\section*{Subthreshold charge and swing of the undoped symmetric double gate}

\subsection*{Problem}

An undoped germanium body of thickness $t = 15\ \mathrm{nm}$ lies between two identical gates, both at $V_g = 0.25\ \mathrm{V}$ with respect to the source. The temperature is $T = 300\ \mathrm{K}$, the drain voltage is $V_{DS} = 0.05\ \mathrm{V}$, and the channel has width $W = 1\ \mu\mathrm{m}$ and length $L = 1\ \mu\mathrm{m}$. The compiled room-temperature values for germanium are the band gap $E_g = 0.66\ \mathrm{eV}$ (Wing 2021) and the static dielectric constant $\varepsilon/\varepsilon_0 = 16.2$ (Ioffe Institute).

The following parameters are assumed, and results that depend on them belong to the model device:
\begin{itemize}
\item effective densities of states $N_c = N_v = 10^{19}\ \mathrm{cm^{-3}}$;
\item on each side, an oxide of thickness $t_{ox} = 2\ \mathrm{nm}$ and dielectric constant $\varepsilon_{ox}/\varepsilon_0 = 10$;
\item a gate work function that exceeds that of the intrinsic body by $q\Delta\phi$, with $\Delta\phi = 0.1\ \mathrm{V}$;
\item a constant electron mobility $\mu = 500\ \mathrm{cm^2/(V\,s)}$.
\end{itemize}

Treat the electrons with Boltzmann statistics and the bulk density of states, without quantum confinement. Omit the hole charge, oxide and interface charge, gate current, generation and recombination. Take the channel as long, meaning that Poisson's equation retains the derivative across the body alone.

\begin{enumerate}
\item[(a)] Find the potential across the body and the electron sheet charge.
\item[(b)] Derive the weak-inversion limit of the charge and its condition of validity.
\item[(c)] Evaluate the charge at the source. What happens when $t_{ox}$ or $t$ is doubled?
\item[(d)] Find the drain current and the subthreshold swing.
\item[(e)] At what gate voltage does the charge at the source fall $10\,\%$ short of the weak-inversion formula?
\end{enumerate}

\subsection*{Conventions}

The coordinate $x$ runs across the body, with the interfaces at $x = \pm t/2$, and $y$ runs from source to drain. The elementary charge is $q > 0$, and $\phi_t = kT/q$. The potential $\psi$ is the source Fermi level minus the local intrinsic level, divided by $q$. The electron quasi-Fermi potential $V(y)$ is taken as constant across the body and rises from $0$ at the source to $V_{DS}$ at the drain. The electron density is then
\begin{equation}
n = n_i\, e^{(\psi - V)/\phi_t}, \qquad n_i = \sqrt{N_c N_v}\; e^{-E_g/2kT}.
\end{equation}
The sheet charge $Q = q\int_{-t/2}^{t/2} n\,dx$ is a magnitude and counts the whole body. The capacitance per area $C_{ox} = \varepsilon_{ox}/t_{ox}$ refers to one gate.

\subsection*{Solution}

\paragraph{(a) Potential and charge.}
With electrons as the sole charge, Poisson's equation is
\begin{equation}\label{eq:poisson}
\frac{d^2\psi}{dx^2} = \frac{q n_i}{\varepsilon}\, e^{(\psi - V)/\phi_t}.
\end{equation}
Symmetry requires $d\psi/dx = 0$ at $x = 0$. A function with this property is
\begin{equation}\label{eq:psi}
\psi(x) = \psi_0 - 2\phi_t \ln\cos\frac{2\beta x}{t}, \qquad 0 < \beta < \frac{\pi}{2}.
\end{equation}
Its second derivative is $(8\phi_t\beta^2/t^2)\sec^2(2\beta x/t)$, and the right side of \eqref{eq:poisson} contains the same squared secant. It therefore solves \eqref{eq:poisson} if
\begin{equation}\label{eq:centre}
q n_i t\, e^{(\psi_0 - V)/\phi_t} = Q_0\beta^2, \qquad Q_0 = \frac{8\varepsilon\phi_t}{t}.
\end{equation}
Gauss's law, applied to both interfaces, gives
\begin{equation}\label{eq:Q}
Q = 2\varepsilon \left.\frac{d\psi}{dx}\right|_{t/2} = Q_0\,\beta\tan\beta .
\end{equation}

Each gate carries the charge $Q/2$ per area. With $\psi_s = \psi(t/2)$, the gate voltage divides as
\begin{equation}\label{eq:gate}
V_g - \Delta\phi = \psi_0 + (\psi_s - \psi_0) + \frac{Q}{2C_{ox}},
\end{equation}
where the band bending in the body and the drop across one oxide are
\begin{equation}\label{eq:drops}
\psi_s - \psi_0 = -2\phi_t\ln\cos\beta, \qquad \frac{Q}{2C_{ox}} = 4r\phi_t\,\beta\tan\beta, \qquad r = \frac{\varepsilon}{C_{ox}t}.
\end{equation}
Define $Q_w = q n_i t\, e^{(V_g - \Delta\phi - V)/\phi_t}$. Eliminating $\psi_0$ between \eqref{eq:centre} and \eqref{eq:gate} gives
\begin{equation}\label{eq:beta}
\frac{Q_w}{Q_0} = \frac{\beta^2}{\cos^2\beta}\, e^{4r\beta\tan\beta}.
\end{equation}
The right side rises monotonically from zero to infinity, so each value of $V_g - V$ fixes one $\beta$, and with it $\psi(x)$ and $Q$.

\paragraph{(b) Weak inversion.}
Dividing \eqref{eq:Q} by $Q_w$ from \eqref{eq:beta} yields
\begin{equation}\label{eq:ratio}
\frac{Q}{Q_w} = \frac{\sin 2\beta}{2\beta}\, e^{-4r\beta\tan\beta}.
\end{equation}
Equation \eqref{eq:beta} implies $\beta^2 \le Q_w/Q_0$, with the two sides agreeing to leading order for small $\beta$. Expanding \eqref{eq:ratio} to order $\beta^2$ then gives
\begin{equation}\label{eq:eta}
\frac{Q}{Q_w} \simeq 1 - \eta, \qquad \eta = \left(\frac{2}{3} + 4r\right)\frac{Q_w}{Q_0} = \frac{Q_w}{\phi_t}\left(\frac{t}{12\varepsilon} + \frac{1}{2C_{ox}}\right).
\end{equation}
We define weak inversion by $\eta \ll 1$. Both drops in \eqref{eq:drops} are then small compared with $\phi_t$, being $\phi_t\beta^2$ and $4r\phi_t\beta^2$ to leading order. The potential is thus flat across the body at $\psi \simeq V_g - \Delta\phi$, and
\begin{equation}\label{eq:weak}
\boxed{\,Q \simeq Q_w = q n_i t \exp\frac{q(V_g - \Delta\phi - V)}{kT}\,}
\end{equation}
The charge is proportional to $t$ because the electrons fill the body uniformly. It is independent of $t_{ox}$ because the oxide drop vanishes with the charge.

\paragraph{(c) Numbers.}
The thermal voltage is $\phi_t = 25.85\ \mathrm{mV}$, and the model's intrinsic density is
\begin{equation}
n_i = 10^{19}\ \mathrm{cm^{-3}} \times e^{-12.765} = 2.86 \times 10^{13}\ \mathrm{cm^{-3}}.
\end{equation}
At the source $V = 0$ and $(V_g - \Delta\phi)/\phi_t = 5.802$, so
\begin{equation}
Q_w = q n_i t\, e^{5.802} = 0.00687\ \mathrm{nC/cm^2} \times 331 = 2.27\ \mathrm{nC/cm^2}.
\end{equation}
This corresponds to $1.42 \times 10^{10}$ electrons per $\mathrm{cm^2}$.

With $C_{ox} = 4.43\ \mu\mathrm{F/cm^2}$, $r = 0.216$ and $Q_0 = 198\ \mathrm{nC/cm^2}$, the expansion parameter is $\eta = 0.0176$. Solving \eqref{eq:beta} numerically gives $\beta_S = 0.106$ at the source. The band bending is $0.292\ \mathrm{mV}$ and the oxide drop is $0.253\ \mathrm{mV}$, both small compared with $\phi_t$.

The table compares \eqref{eq:weak} with the full solution, \eqref{eq:Q} and \eqref{eq:beta}, at the source for the same gate voltage.
\begin{center}
\begin{tabular}{ccccc}
$t$ (nm) & $t_{ox}$ (nm) & $Q_w$ (nC/cm$^2$) & $Q$ (nC/cm$^2$) & $Q/Q_w$ \\
\hline
$15$ & $2$ & $2.27$ & $2.24$ & $0.983$ \\
$15$ & $4$ & $2.27$ & $2.21$ & $0.974$ \\
$30$ & $2$ & $4.55$ & $4.34$ & $0.953$
\end{tabular}
\end{center}
Doubling the oxide thickness multiplies $Q$ by $0.991$, and doubling the body thickness multiplies it by $1.94$. The limiting factors from \eqref{eq:weak} are $1$ and $2$.

\paragraph{(d) Current and swing.}
Drift and diffusion together carry the current $I = \mu W Q\, dV/dy$, which is independent of $y$ by continuity. Integration from source to drain gives
\begin{equation}\label{eq:current}
I = \mu\frac{W}{L}\int_0^{V_{DS}} Q\,dV .
\end{equation}
Since $Q_w$ decreases with $V$, weak inversion at the source implies weak inversion along the whole channel. Inserting \eqref{eq:weak},
\begin{equation}
I_w = \mu\frac{W}{L}\,\phi_t\, q n_i t\, e^{(V_g - \Delta\phi)/\phi_t}\left(1 - e^{-V_{DS}/\phi_t}\right).
\end{equation}
Here $W/L = 1$, $\mu\phi_t = 12.9\ \mathrm{cm^2/s}$, and the last factor is $0.855$, so
\begin{equation}
I_w = 12.9\ \mathrm{cm^2/s} \times 2.27\ \mathrm{nC/cm^2} \times 0.855 = 25.2\ \mathrm{nA}.
\end{equation}
The swing is the gate voltage needed per decade of current at fixed $V_{DS}$. The gate voltage enters $I_w$ through a single exponential, so
\begin{equation}\label{eq:swing}
\boxed{\,S = \left(\frac{\partial\log_{10} I_w}{\partial V_g}\right)^{-1} = \ln(10)\,\frac{kT}{q} = 59.5\ \mathrm{mV/decade}\,}
\end{equation}
This limit contains neither the thicknesses nor any of the assumed parameters.

To find the swing at finite $\eta$, differentiate the logarithm of \eqref{eq:beta} at fixed $V_g$:
\begin{equation}
dV = -\phi_t\left[\frac{2}{\beta} + 2\tan\beta + 4r\,\frac{d(\beta\tan\beta)}{d\beta}\right]d\beta .
\end{equation}
With \eqref{eq:Q}, the integral \eqref{eq:current} becomes
\begin{equation}
I = \mu\frac{W}{L}\,Q_0\phi_t\left[g(\beta_S) - g(\beta_D)\right], \qquad g(\beta) = 2\beta\tan\beta - \beta^2 + 2r\beta^2\tan^2\beta,
\end{equation}
where $\beta_D = 0.0407$ solves \eqref{eq:beta} at $V = V_{DS}$. Because $Q$ depends on the voltages through $V_g - V$, equation \eqref{eq:current} also gives $\partial I/\partial V_g = \mu(W/L)(Q_S - Q_D)$, with $Q_S$ and $Q_D$ the sheet charges at the two ends. Hence
\begin{equation}
S_{\mathrm{full}} = \ln(10)\,\phi_t\,\frac{g(\beta_S) - g(\beta_D)}{\beta_S\tan\beta_S - \beta_D\tan\beta_D}.
\end{equation}
At the stated bias the model gives $I = 24.9\ \mathrm{nA}$ and $S_{\mathrm{full}} = 60.1\ \mathrm{mV/decade}$, which is $0.99\,\%$ above \eqref{eq:swing}.

\paragraph{(e) Upper end of the range.}
Both factors in \eqref{eq:ratio} decrease as $\beta$ grows, so $Q/Q_w = 0.90$ has a single root, $\beta^* = 0.260$. Equation \eqref{eq:beta} turns this into $Q_w^* = 15.2\ \mathrm{nC/cm^2}$, and the definition of $Q_w$ at $V = 0$ gives
\begin{equation}
V_g^* = \Delta\phi + \phi_t\ln\frac{Q_w^*}{q n_i t} = 0.299\ \mathrm{V}.
\end{equation}
The stated gate voltage lies $49\ \mathrm{mV}$ below this value. For $V_g < V_g^*$, the model's sheet charge falls short of \eqref{eq:weak} by less than $10\,\%$ at every point of the channel.

The full solution follows the straight line of \eqref{eq:weak}, one decade of charge per 59.5 mV, at low gate voltage and bends below it near $V_g^*$, as the band bending and the oxide drop take up a growing share of $V_g$. The plot shows the sheet charge at the source for $t = 15\ \mathrm{nm}$ and $T = 300\ \mathrm{K}$, with $t_{ox} = 2\ \mathrm{nm}$, for which $V_g^*$ is marked, and with $t_{ox} = 4\ \mathrm{nm}$. The two oxides give nearly the same charge in weak inversion, but the curve for the thicker one leaves the line earlier and lies lower beyond it.

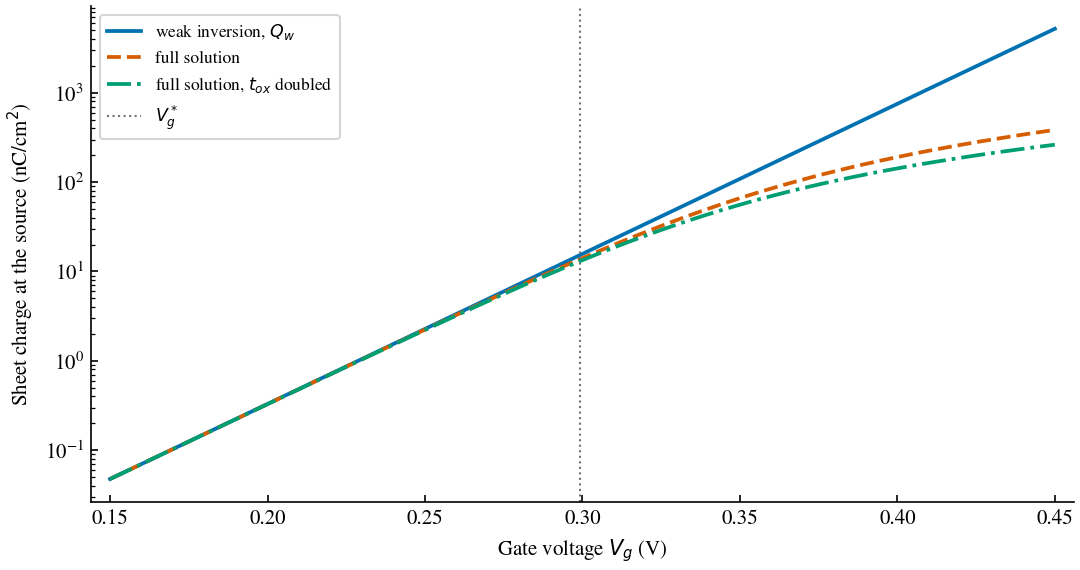

